NONLOCAL ELECTRON TEMPERATURE IN AN EXPONENTIAL DRAIN FIELD
Margin comments, each set beside the line it explains

LINE 1
k(Te − TL) = (2/5) q Em l Le/(l + Le) at y = 0, with Le = (5/3) v τ

Comment on the symbols. The coordinate y runs along the channel from source to drain. Te is the electron temperature, TL the lattice temperature, k Boltzmann's constant and q the positive elementary charge. An electron carries the charge −q, so the electric field vector that drives it towards the drain points towards negative y. E denotes the magnitude of that field, and the force on an electron is +qE along y. The field is prescribed:

E(y) = Em exp(y/l) for y ≤ 0, and E(y) = 0 for y > 0.

Em is the peak field and l is the length over which the field grows by a factor e. The abbreviation θ = k(Te − TL) is used throughout. It is an energy, and θm denotes its value at y = 0.

Comment on the premises. The derivation rests on six statements.
(a) The state is steady, and all quantities vary along y alone.
(b) The current path has a constant cross-section, and electrons are neither generated nor lost along it.
(c) The electrons have a parabolic band with one isotropic mass m and three directions of motion. Their velocity distribution is a Maxwell distribution displaced by the drift speed v.
(d) The drift speed v is positive and the same at every y.
(e) Collisions withdraw from each electron the mean power (w − w0)/τ. Here w is the mean energy, w0 is the mean energy at the same drift speed with Te = TL, and τ is a constant energy relaxation time.
(f) TL is uniform, and θ stays bounded far upstream, as y → −∞.

LINE 2
w = (3/2) k Te + (1/2) m v²

Comment: where the drift energy goes. Write the velocity of an electron as u = v + c along y, and as the random part alone in the two transverse directions. The displaced Maxwell distribution gives each component of c a zero mean and the mean square kTe/m. The mean of (1/2) m u² is therefore (1/2) m v² plus three times (1/2) k Te, which is the line above. The reference energy in premise (e) is w0 = (3/2) k TL + (1/2) m v². The drift energy cancels in the difference:

w − w0 = (3/2) k (Te − TL) = (3/2) θ.

The mean power lost to the lattice is thus (3/2) θ/τ per electron.

LINE 3
S = n v [(5/2) k Te + (1/2) m v²]

Comment: why 5/2 and not 3/2. S is the energy that crosses a unit area per unit time, and n is the electron density. It is n times the mean of (1/2) m u² u_y, where u_y = v + c_y. It differs from n v w, because fast electrons both carry more energy and cross the area more often. Expand the product:

u² u_y = (v² + 2v c_y + c²)(v + c_y)
= v³ + 3v² c_y + 2v c_y² + v c² + c² c_y.

Now take the mean term by term. The terms in c_y and c² c_y are odd in the random velocity and vanish. The term 2v c_y² gives 2v kTe/m. The term v c² gives 3v kTe/m. The sum is v³ + 5v kTe/m, and multiplication by n m/2 gives S.

Comment: what "no heat conduction" means here. The conducted heat flux is n times the mean of (1/2) m c² c_y, the energy flux seen by an observer who drifts with the gas. It is the odd term that has just vanished. The absence of heat conduction is therefore contained in premise (c) and needs no separate assumption.

Comment: the extra unit of kTe. The difference between 5/2 and 3/2 is the pressure n k Te multiplied by v. This is the rate at which the gas behind a plane does work on the gas ahead of it. Line 9 recovers the same unit from the momentum balance.

LINE 4
dS/dy = n q E v − n (3/2) θ/τ

Comment: the bookkeeping of a thin slab. Consider a slab of unit area between y and y + dy. It gains S(y) through its upstream face and loses S(y + dy) through its downstream face. The field force qE acts on n dy electrons with mean velocity v, so it supplies the power n q E v dy. The lattice removes n (3/2)(θ/τ) dy. In a steady state these contributions add up to zero, and division by dy gives the line.

Comment: the field power contains v, not the random speed. The power on one electron is qE u_y. Its mean is qE v, since the mean of c_y is zero.

LINE 5
dθ/dy + θ/Le = (2/5) q E, with Le = (5/3) v τ

Comment: how n disappears. By premises (a) and (b), the particle flux n v is independent of y. It can be taken out of the derivative of S. The drift term (1/2) m v² is constant by premise (d), so its derivative is zero. Hence dS/dy = n v (5/2) k dTe/dy. Because TL is uniform, k dTe/dy = dθ/dy. Division of line 4 by n v leaves

(5/2) dθ/dy = q E − (3/2) θ/(v τ).

Multiply by 2/5. The coefficient of θ becomes (2/5)(3/2)/(v τ) = 3/(5 v τ), which is 1/Le.

Comment: the factor 5/3 in the length. An electron drifts a distance v τ during one relaxation time. The length Le is longer by 5/3, because the flow carries (5/2) θ of excess energy per electron while the loss term drains (3/2) θ/τ. The ratio of these two coefficients is 5/3.

LINE 6
θ(y) = (2/5) q ∫ E(s) exp[−(y − s)/Le] ds, taken from s = −∞ to s = y

Comment: the integrating factor. Multiply line 5 by exp(y/Le). The left side becomes a single derivative:

d/dy [θ exp(y/Le)] = (2/5) q E exp(y/Le).

Integrate from a starting point −d to y, and multiply by exp(−y/Le):

θ(y) = θ(−d) exp[−(y + d)/Le] + (2/5) q ∫ E(s) exp[−(y − s)/Le] ds,

with the integral taken from −d to y.

Comment: why there is no free constant. Let d grow without limit at fixed y. By premise (f), θ(−d) stays bounded, while its exponential factor tends to zero. The first term disappears and line 6 remains. In the language of differential equations, the homogeneous solution C exp(−y/Le) grows without bound upstream, so boundedness forces C = 0.

Comment: what "nonlocal" means. The temperature at y depends on the field at every upstream point s < y, with a weight that falls by a factor e for each length Le. The field downstream of y does not enter.

LINE 7
θ(y) = θm exp(y/l) for y ≤ 0, with θm = (2/5) q Em l Le/(l + Le)

Comment: the integral in full. Insert the exponential field into line 6 for y ≤ 0. The integrand is Em exp(−y/Le) exp[s(1/l + 1/Le)]. Its integral from −∞ to y is

Em exp(−y/Le) exp[y(1/l + 1/Le)]/(1/l + 1/Le) = Em exp(y/l) l Le/(l + Le).

Multiplication by (2/5) q gives the line, and y = 0 gives the result of line 1.

Comment: a check by substitution. With θ = θm exp(y/l), the left side of line 5 is θm (1/l + 1/Le) exp(y/l). Since θm (1/l + 1/Le) = (2/5) q Em, this equals (2/5) q E.

Comment: the nonlocality is hidden upstream. For y < 0 the ratio θ/E is the same at every point. The temperature therefore follows the field in shape, although its size is set by the upstream history. A local law of the form θ = constant × E would fit this region, with a constant that contains l and so belongs to the field profile as well as to the electrons.

LINE 8
θ(y) = θm exp(−y/Le) for y > 0

Comment: why the temperature does not drop with the field. Integrate line 5 across an interval of width ε around y = 0. The field and θ are finite there, so the change of θ vanishes with ε. The temperature is continuous at the point where the field ends. For y > 0, line 5 reads dθ/dy = −θ/Le, and the stated exponential follows from the starting value θm.

Comment: why y = 0 is the hottest point. The slope of θ is θ/l > 0 upstream and −θ/Le < 0 downstream. The peak of the temperature thus coincides with the peak of the field. This holds because the field ends abruptly.

Comment: the kink. The slope falls at y = 0 by θm (1/l + 1/Le), which is (2/5) q Em. This is the jump that line 5 requires when its right side drops from (2/5) q Em to zero.

LINE 9
k dTe/dy = q E − R

Comment: what a constant speed asks of the momentum balance. R is the mean friction force that collisions exert against the drift of an electron. The flux of momentum is n times the mean of m u_y², which is n (m v² + k Te). Its derivative equals the net force per volume, n (qE − R). With n v and v both constant, n is constant too, and the line follows. Its solution for R is

R = q E [1 − (2/5) Le/(l + Le)] for y < 0,
R = θ/Le for y > 0.

The fraction Le/(l + Le) lies between 0 and 1. Upstream, R therefore lies between (3/5) qE and qE. Downstream R is positive as well, and there the pressure gradient of the cooling electrons balances it. The friction opposes the drift everywhere, so premise (d) demands no friction of the wrong sign.

Comment: the missing unit of kTe recovered. Multiply line 9 by v and subtract it from v times the equation in the comment on line 5. The result is

(3/2) v dθ/dy = R v − (3/2) θ/τ.

In this form the coefficient of the gradient is 3/2, and the heating term is the frictional power R v instead of the field power qE v. Both forms give the same θ. To combine the coefficient 3/2 with the full field power would leave out the pressure work v dθ/dy.

LINE 10
q Em l = (5/2) θm + (5/2) θm l/Le

Comment: the result from an energy account alone. The potential drop across the exponential field is the integral of E from −∞ to 0, which is Em l. An electron that passes through it receives the energy q Em l. Before it reaches the peak, it gives part of this to the lattice. The loss per unit length is (3/2) θ/(v τ) = (5/2) θ/Le, and its integral over θm exp(y/l) is (5/2) θm l/Le. The remainder crosses y = 0 as the excess energy flux per electron, (5/2) θm. The sum is line 10, and its solution for θm is again line 1.

Comment: how the energy is shared. The part lost upstream is the fraction l/(l + Le) of q Em l. The part carried past the peak is the fraction Le/(l + Le), and by line 8 it is all released downstream, since (5/2) θm/Le times exp(−y/Le) integrates to (5/2) θm. A longer relaxation time therefore moves the release of heat from the high-field region to the region behind it.

Comment: why the electron gas does not hold the whole drop as thermal energy. The mean thermal energy rises by (3/2) θm, which is (3/5) q Em l Le/(l + Le). Even for Le → ∞ this stays at 3/5 of the energy received. The other 2/5 is the pressure work contained in the flux of line 3.

LINE 11
1/θm = 1/θloc + 1/θfree, with θloc = (2/5) q Em Le and θfree = (2/5) q Em l

Comment: the two limits in one formula. Take the reciprocal of line 1. The factor (l + Le)/(l Le) separates into 1/l + 1/Le, which gives the line. Both terms are positive, so θm lies below θloc and below θfree.

Comment: the meaning of θloc. Omit the derivative in line 5. What remains is θ = (2/5) q E Le = (2/3) q E v τ, the temperature rise in a uniform field of the same strength. At the peak this local estimate exceeds the nonlocal value by the factor θloc/θm = 1 + Le/l. For Le/l → 0 the two agree.

Comment: the meaning of θfree. Omit the loss term in line 5 instead. Integration then gives θm = (2/5) q Em l. This is the limit of line 1 for τ → ∞, and it is set by the potential drop alone.

LINE 12
d ln θm/d ln τ = l/(l + Le)

Comment: how much a longer relaxation time matters. At fixed Em, l and v, line 1 gives ln θm = ln Le − ln(l + Le) + constant. Since Le is proportional to τ, d ln Le = d ln τ. The derivative is 1 − Le/(l + Le) = l/(l + Le). It is positive and smaller than 1, so θm rises with τ, but less than in proportion. The same fraction that measures the upstream loss in line 10 measures this sensitivity.

Comment: the effect of a steeper field depends on what is held fixed. Replace l by l/2. At fixed peak field Em, the rise changes by the factor (l + Le)/(l + 2Le), which is below 1. At fixed potential drop Em l, the peak field doubles and the factor is 2(l + Le)/(l + 2Le), which is above 1. The first case takes away half of the energy supplied. The second supplies the same energy over a shorter path and leaves less room for losses.

LINE 13
θ(0) = θm {1 − exp[−d(1/l + 1/Le)]} for a start at y = −d with Te = TL

Comment: a channel of finite length. The integral of line 7 reaches back to −∞. If the electrons enter at −d with the lattice temperature, the formula in the first comment on line 6 applies with θ(−d) = 0, and its integral begins at −d. At y = 0 this integral is Em {1 − exp[−d(1/l + 1/Le)]} l Le/(l + Le), which gives the line. The relative shortfall against θm is the exponential itself. Its decay length is l Le/(l + Le), which is shorter than both l and Le. A long Le therefore does not call for a channel longer than Le: the field far upstream is too weak to contribute.

LINE 14
Numerical illustration: a model InGaAs channel transistor

Comment on the inputs. The lattice temperature is set to 300 K. All other values are assumed parameters of the model: a peak field Em = 2 × 10⁵ V/cm, a field length l = 20 nm, a drift speed v = 2 × 10⁷ cm/s and an energy relaxation time τ = 1 ps. A second model channel has the shorter assumed time 0.2 ps and is otherwise identical. The numbers below belong to these models and are not measured properties of InGaAs.

The energy supplied. The potential drop is Em l = 0.400 V, so each electron receives 0.400 eV.

The length. Le = (5/3) v τ = 333 nm. The weight factor is Le/(l + Le) = 0.943.

The temperature. Line 1 gives θm = (2/5) × 0.400 eV × 0.943 = 0.151 eV. Division by k gives Te − TL = 1750 K, and hence Te = 2050 K at the field peak.

The local estimate. The uniform-field formula gives θloc = 2.67 eV, which is larger than θm by the factor 1 + Le/l = 17.7. It would assign to the electrons a thermal energy that exceeds the whole energy supplied by the field.

The shorter relaxation time. For τ = 0.2 ps the length is Le = 66.7 nm, and the peak rise is θm = 0.123 eV, or 1430 K. A relaxation time longer by the factor 5 thus raises Te − TL by the factor 1.23.

The peak rise θm follows the local estimate θloc at short relaxation times and levels off below θfree at long ones, while θloc keeps growing in proportion to τ. All three are plotted against τ at the fixed values Em = 2 × 10⁵ V/cm, l = 20 nm and v = 2 × 10⁷ cm/s. The two limits cross where Le = l, at τ = 0.060 ps, and there θm is half of either.

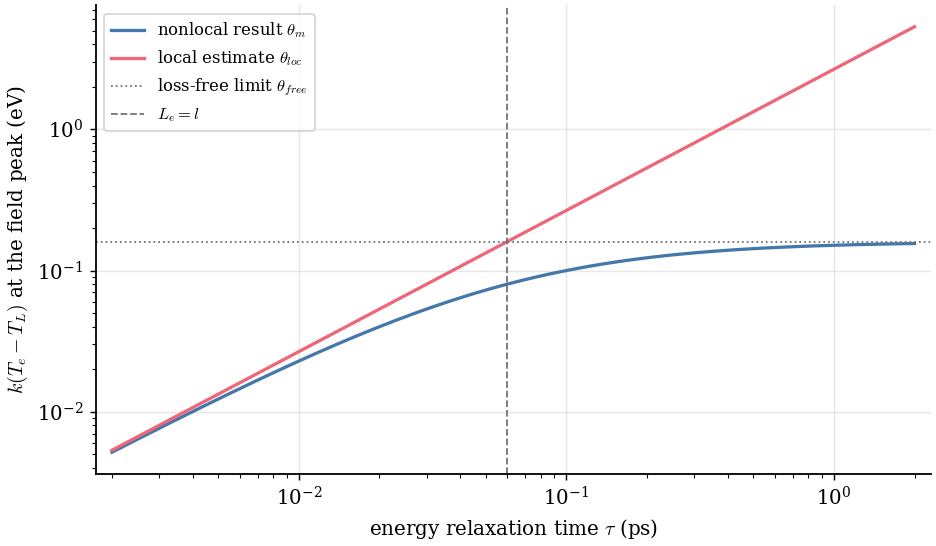

The place of the heat release. The share of the supplied energy that is carried past the peak is 0.943 for the longer time and 0.769 for the shorter one.

The finite channel. If the electrons enter at TL at an assumed distance d = 100 nm before the peak, line 13 lowers the rise for the longer time by the relative amount 0.00499. The peak rise is then 1740 K.